# One direction, every coupling

Take two objects that each transform as $H$, the five-dimensional representation of the icosahedral group. Their product contains $H$ twice, so every coupling coefficient comes as a pair of numbers, one for each copy. Averaging numerically over the group finds the plane of these pairs, but symmetry doesn't choose the axes in it. Here a bookkeeping rule chose them.

In the figure, a label $ij$ names the two components being multiplied, and $k$ is the component of the result.

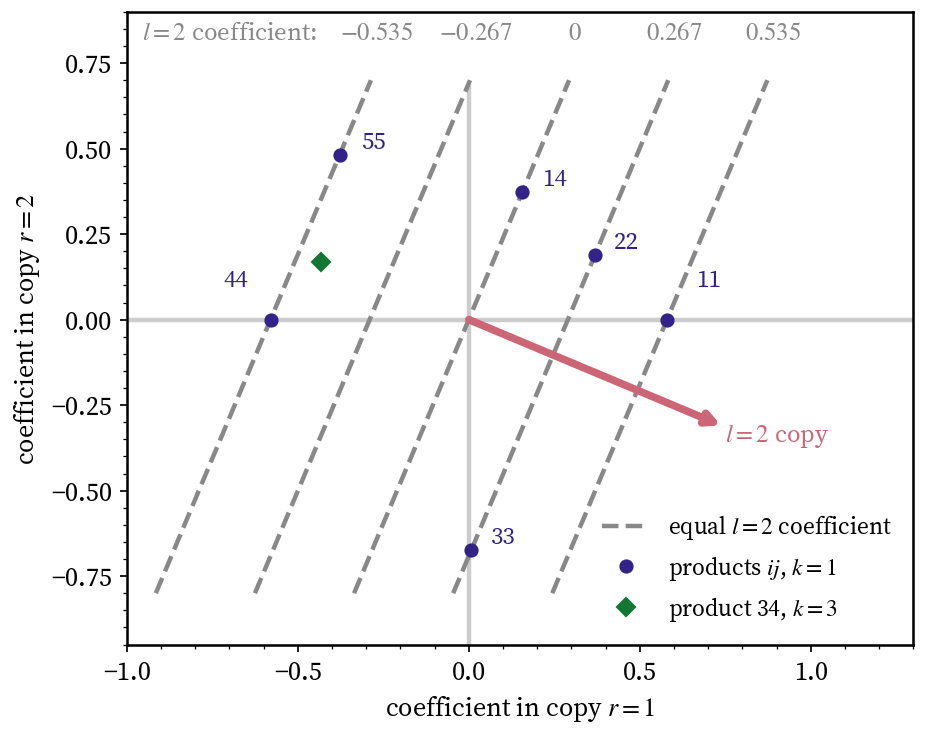

## Reading along the arrow

Suppose our objects are true $l=2$ tensors, so that total angular momentum has a meaning. The red arrow is then the copy with total $l=2$, and the direction perpendicular to it is $l=4$. To get an $l=2$ coefficient, project the point onto the arrow's direction, whose unit vector is $(0.92,-0.39)$.

Try 55, at about $(-0.38,\,0.48)$:

$$0.92(-0.38)-0.39(0.48)\approx-0.54.$$

That agrees with the label above its dashed line.

Now find 33, near the bottom, and follow its line upwards to the next blue point. The two have very different coordinates, but the same $l=2$ coefficient. They differ only in how much $l=4$ they carry.

Notice, too, that every blue point sits on one of these evenly spaced lines. Full rotational symmetry is at work: it makes the $l=2$ coefficient proportional to $\mathrm{tr}(Q_iQ_jQ_k)$, where $Q_i$ is the normalized $3\times3$ matrix of component $i$. For $k=1$, these traces are whole-number multiples of one unit.

## Your turn: the green diamond

The diamond belongs to another component of the result, $k=3$. The arrow stays where it is, because the same mixing of copies holds for every $k$. The constant in front of the trace stays the same too. So we can predict the diamond's $l=2$ coefficient from point 33.

We need three matrices:

$$Q_1=\frac{\mathrm{diag}(2,-1,-1)}{\sqrt6},\quad Q_4=\frac{\mathrm{diag}(0,1,-1)}{\sqrt2},\quad Q_3^2=\frac{\mathrm{diag}(1,0,1)}{2}.$$

The ratio of the diamond's trace to that of 33 is

$$\frac{\mathrm{tr}(Q_3Q_4Q_3)}{\mathrm{tr}(Q_3Q_3Q_1)}=\frac{-1/(2\sqrt2)}{1/(2\sqrt6)}=-\sqrt3.$$

Read the label above 33's line and multiply it by $-\sqrt3$. You get about $-0.46$, which is not a whole-number multiple of the spacing. The diamond has to fall between two lines, closer to the outer one.

Now test it from the other side. Read the diamond's two coordinates off the axes and project them onto the arrow, as we did for 55. Three small matrices and a group average over sixty rotations should give you the same number, to the accuracy of your eye.